## Appendix: How the energy-optimal spin-orbit write pulse responds to changed conditions

### Premises and baseline

A rectangular current pulse of amplitude $I$ and length $\tau$ flows through the heavy-metal channel of a spin-orbit memory cell. The shortest pulse that writes the cell at a given amplitude obeys the threshold law

$$I(\tau)=I_{c0}\left(1+\frac{\tau_0}{\tau}\right),$$

where $I_{c0}>0$ is the long-pulse limit of this law and $\tau_0>0$ its time constant. Four premises hold throughout:

- the law applies at every pulse length used below;
- the applied amplitude equals the threshold, without a margin;
- the channel resistance $R$ depends neither on current nor on time;
- the write energy $E$ is the Joule heat in the channel, unless another count is stated.

Rearranged, the law reads $(I-I_{c0})\,\tau=I_{c0}\tau_0$. The current in excess of $I_{c0}$ therefore carries the same charge, $I_{c0}\tau_0$, at every pulse length. This surplus charge is used in changes 3 and 5.

The energy is

$$E(\tau)=RI^2\tau=RI_{c0}^2\left(\tau+2\tau_0+\frac{\tau_0^2}{\tau}\right)=4RI_{c0}^2\tau_0+RI_{c0}^2\,\frac{(\tau-\tau_0)^2}{\tau}.$$

The last term is non-negative and vanishes at $\tau=\tau_0$. Hence

$$\tau_{\rm opt}=\tau_0,\qquad I_{\rm opt}=2I_{c0},\qquad E_{\min}=4RI_{c0}^2\tau_0 .$$

The derivative $dE/d\tau=RI_{c0}^2(1-\tau_0^2/\tau^2)$ is negative below $\tau_0$ and positive above it, so the energy rises steadily on either side of the optimum.

The baseline is a Au–Pt channel with $R=$ 400 Ω and $\tau_0=$ 0.2 ns. With an assumed $I_{c0}=$ 0.2 mA, the optimal pulse has an amplitude of 0.400 mA and costs 12.8 fJ. Energies and currents below are those of this model channel.

### The question

One condition of the baseline is changed at a time. In which direction do the optimal pulse length and the write energy move, and by how much?

1. The pulse length misses its optimum.
2. The channel is made wider.
3. The time constant $\tau_0$ doubles.
4. Part of the pulse heats the channel without helping to switch.
5. The driver cannot deliver the optimal current.
6. The energy is counted at a supply of fixed voltage.

### 1. The pulse length misses its optimum

**Reasoning.** At the smooth minimum at $\tau_0$, a small error of either sign costs energy, and the cost begins at second order. Its size follows from the three terms of $E(\tau)$, which at the optimum stand in the ratio 1 : 2 : 1. If $\tau$ grows by a small fraction $\delta$, the first term grows by $\delta$, the second stays, and the third shrinks by $\delta-\delta^2$ to second order. What remains is $\delta^2$ of one quarter of the energy, a relative cost of $\delta^2/4$.

**Calculation.** With $\tau=(1+\delta)\tau_0$ and $\delta>-1$,

$$\frac{E}{E_{\min}}=1+\frac{\delta^2}{4(1+\delta)} .$$

A pulse 10 % too long costs 0.227 % more energy, and one 10 % too short costs 0.278 % more. The estimate $\delta^2/4$ gives 0.250 %.

For large errors the natural measure is a factor, not a difference. With $x=\tau/\tau_0$ the ratio is $(x+2+1/x)/4$, which is unchanged when $x$ is replaced by $1/x$. Doubling and halving the pulse thus both raise the energy to $9/8$ of its minimum, or 14.4 fJ. The currents differ: the doubled pulse needs $\tfrac32 I_{c0}=$ 0.300 mA, the halved one $3I_{c0}=$ 0.600 mA. At equal energy, the longer pulse asks half the current of the driver.

### 2. The channel is made wider

The width grows by the factor $w$. The channel length and thickness, the resistivity, the critical current density and $\tau_0$ are held, and the current density is uniform.

**Reasoning.** Two effects compete. A wider channel has a lower resistance, which saves energy, but it needs more current to reach the same current density. Resistance enters the energy once and current twice, so the current wins and the energy rises. The optimal length contains neither quantity and stays where it was.

**Calculation.** The replacements $R\to R/w$ and $I_{c0}\to wI_{c0}$ give

$$E_{\min}\to 4\,\frac{R}{w}\,(wI_{c0})^2\tau_0=w\,E_{\min}.$$

For a channel 20 % wider, the resistance falls to 333 Ω and the optimal current rises to 0.480 mA. The energy rises by 20 %, to 15.4 fJ, at an unchanged pulse length of 0.2 ns.

### 3. The time constant doubles

Here $\tau_0\to2\tau_0$, with $R$ and $I_{c0}$ held. The answer depends on whether the pulse is retuned.

**Reasoning.** The surplus charge $I_{c0}\tau_0$ doubles. A retuned pulse supplies it by lasting twice as long at the old current, so the energy doubles. A pulse of the old length must supply it by doubling the surplus current from $I_{c0}$ to $2I_{c0}$. The total current then rises from $2I_{c0}$ to $3I_{c0}$, and the energy rises by the square of $3/2$, which is more than a factor of two.

**Calculation.** Retuned, the optimum lies at 0.400 ns and costs

$$4RI_{c0}^2(2\tau_0)=2E_{\min},$$

or 25.6 fJ. With the length kept at the old $\tau_0$, the energy is

$$RI_{c0}^2\left(1+\frac{2\tau_0}{\tau_0}\right)^2\tau_0=9RI_{c0}^2\tau_0=\tfrac94E_{\min},$$

or 28.8 fJ. The two energies differ by the factor $9/8$. This is the penalty found in change 1 for a pulse of half the optimal length, which is what the old pulse has become.

### 4. Part of the pulse does not help to switch

The current now flows at full amplitude for a time $\tau+t_e$, but $\tau$ alone enters the threshold law. The idle time $t_e$ is fixed, with an assumed value of 0.05 ns.

**Reasoning.** The idle time adds the heat $RI^2t_e$. This extra heat falls when the current falls, and the current falls when the pulse is lengthened. The optimum therefore moves to a longer $\tau$. The energy rises, since heat has been added at every pulse length. A bound on its size comes from leaving $\tau$ at $\tau_0$: the energy is then $E_{\min}(1+t_e/\tau_0)$, an increase of 25 %. Retuning must do better than that.

**Calculation.** The energy and its derivative are

$$E_e(\tau)=RI_{c0}^2\,\frac{(\tau+\tau_0)^2(\tau+t_e)}{\tau^2},$$

$$\frac{dE_e}{d\tau}=RI_{c0}^2\,\frac{\tau+\tau_0}{\tau^3}\left(\tau^2-\tau_0\tau-2\tau_0t_e\right).$$

The bracket has one positive root and changes there from negative to positive, so the minimum lies at

$$\tau_e=\frac{\tau_0}{2}\left(1+\sqrt{1+\frac{8t_e}{\tau_0}}\right).$$

For $t_e=0$ this returns $\tau_0$. For the assumed idle time it gives $\tau_e=$ 0.273 ns and a current of 0.346 mA. The energy is 15.5 fJ, which is 21.2 % above the baseline and below the bound.

### 5. The driver cannot deliver the optimal current

The amplitude is limited to $I_{\max}=$ 0.25 mA, which lies between $I_{c0}$ and $2I_{c0}$.

**Reasoning.** The optimum needs $2I_{c0}$ and is out of reach. A smaller current can write the cell if the pulse is longer, so the pulse length moves above $\tau_0$. There the energy rises with $\tau$, and the best choice is the shortest pulse that the driver permits. The lower current thus brings a higher energy. The fixed surplus charge sets the size: the pulse lengthens by the factor by which the surplus current shrinks.

**Calculation.** With $j=I_{\max}/I_{c0}$ and $1<j<2$, the condition $I(\tau)\le I_{\max}$ gives $\tau\ge\tau_0/(j-1)$. At the lower limit,

$$\tau_j=\frac{\tau_0}{j-1},\qquad E_j=RI_{c0}^2\tau_0\,\frac{j^2}{j-1}.$$

Here $j=$ 1.25, so the pulse lasts 0.800 ns. The power in the channel falls to 39.1 % of its baseline value, while the length grows by a factor of 4. The product of the two raises the energy by 56.2 %, to 20 fJ.

### 6. The energy is counted at a supply of fixed voltage

The current is drawn from a supply of voltage $V_s=$ 0.4 V. A driver in series takes up the difference between $V_s$ and $RI$, and its own voltage drop can be reduced to zero. The energy to be minimised is now the energy drawn from the supply.

**Reasoning.** At fixed voltage, energy is proportional to charge. The total charge is $I\tau=I_{c0}(\tau+\tau_0)$, which falls as the pulse is shortened. The minimum at $\tau_0$ disappears, and the optimum moves to the shortest pulse whose current the supply can still drive through $R$. The charge at $\tau=\tau_0$ is $2I_{c0}\tau_0$, and it stays above $I_{c0}\tau_0$ for every pulse. Shortening the pulse can therefore save less than half of the supply energy.

**Calculation.** Let $v=V_s/(RI_{c0})$, with $v>1$. The condition $RI\le V_s$ gives $\tau\ge\tau_0/(v-1)$, and at this limit

$$\tau_s=\frac{\tau_0}{v-1},\qquad E_s=V_sI_{c0}(\tau_s+\tau_0)=RI_{c0}^2\tau_0\,\frac{v^2}{v-1}.$$

The optimum is shorter than $\tau_0$ if $v>2$ and longer if $v<2$. Here $v=$ 5, so the pulse shortens to 0.0500 ns and its current rises to 1 mA. The supply delivers 20 fJ, compared with 32 fJ for a pulse of length $\tau_0$, a saving of 37.5 %.

The channel heat moves the other way. At $\tau_s$ the whole supply voltage lies across the channel, so all of $E_s$ is dissipated there, and this exceeds $E_{\min}$. The energy equals that of change 5 because the two pulse lengths, in units of $\tau_0$, are reciprocal.

Counting the energy at the supply instead of in the channel removes the minimum at $\tau_0$, as the plot of both energies against pulse length shows for $R=$ 400 Ω, $I_{c0}=$ 0.2 mA, $\tau_0=$ 0.2 ns and $V_s=$ 0.4 V. As the pulse is shortened below $\tau_0$, the supply energy keeps falling while the channel heat rises. The two curves meet at the left edge, at the shortest pulse that the supply can drive, $\tau_s=$ 0.0500 ns.

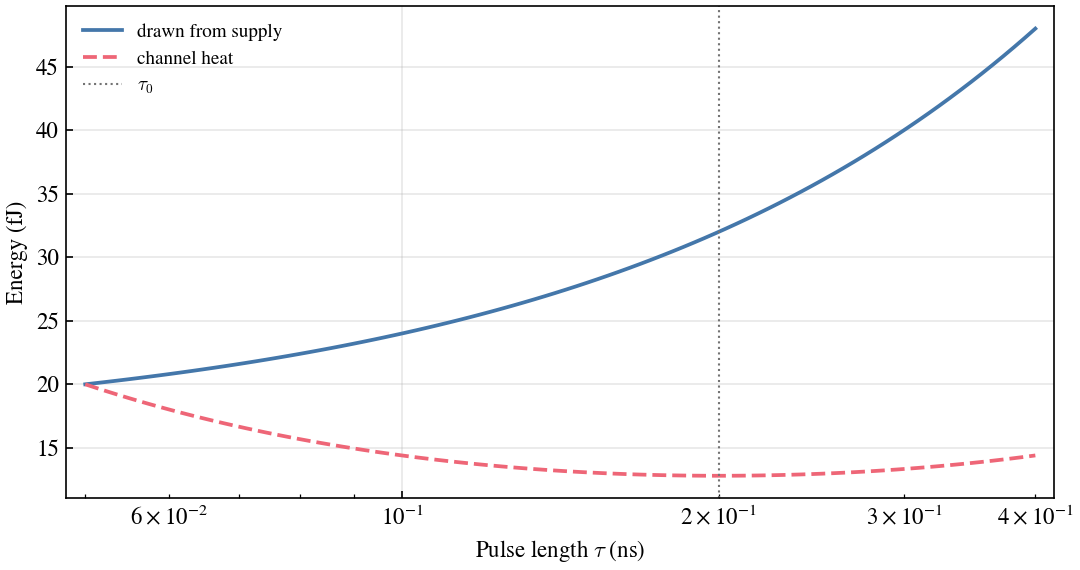

### Summary of the responses

For change 4 the length is the part $\tau$ that enters the threshold law. For change 6 the energy is that drawn from the supply.

| Condition | Pulse length (ns) | Current (mA) | Energy (fJ) |
|---|---|---|---|
| Baseline optimum | 0.2 | 0.400 | 12.8 |
| 1. Pulse doubled | 0.400 | 0.300 | 14.4 |
| 1. Pulse halved | 0.100 | 0.600 | 14.4 |
| 2. Wider channel | 0.2 | 0.480 | 15.4 |
| 3. Doubled time constant, retuned | 0.400 | 0.400 | 25.6 |
| 3. Doubled time constant, old length | 0.2 | 0.600 | 28.8 |
| 4. Idle time | 0.273 | 0.346 | 15.5 |
| 5. Limited current | 0.800 | 0.25 | 20 |
| 6. Fixed supply voltage | 0.0500 | 1 | 20 |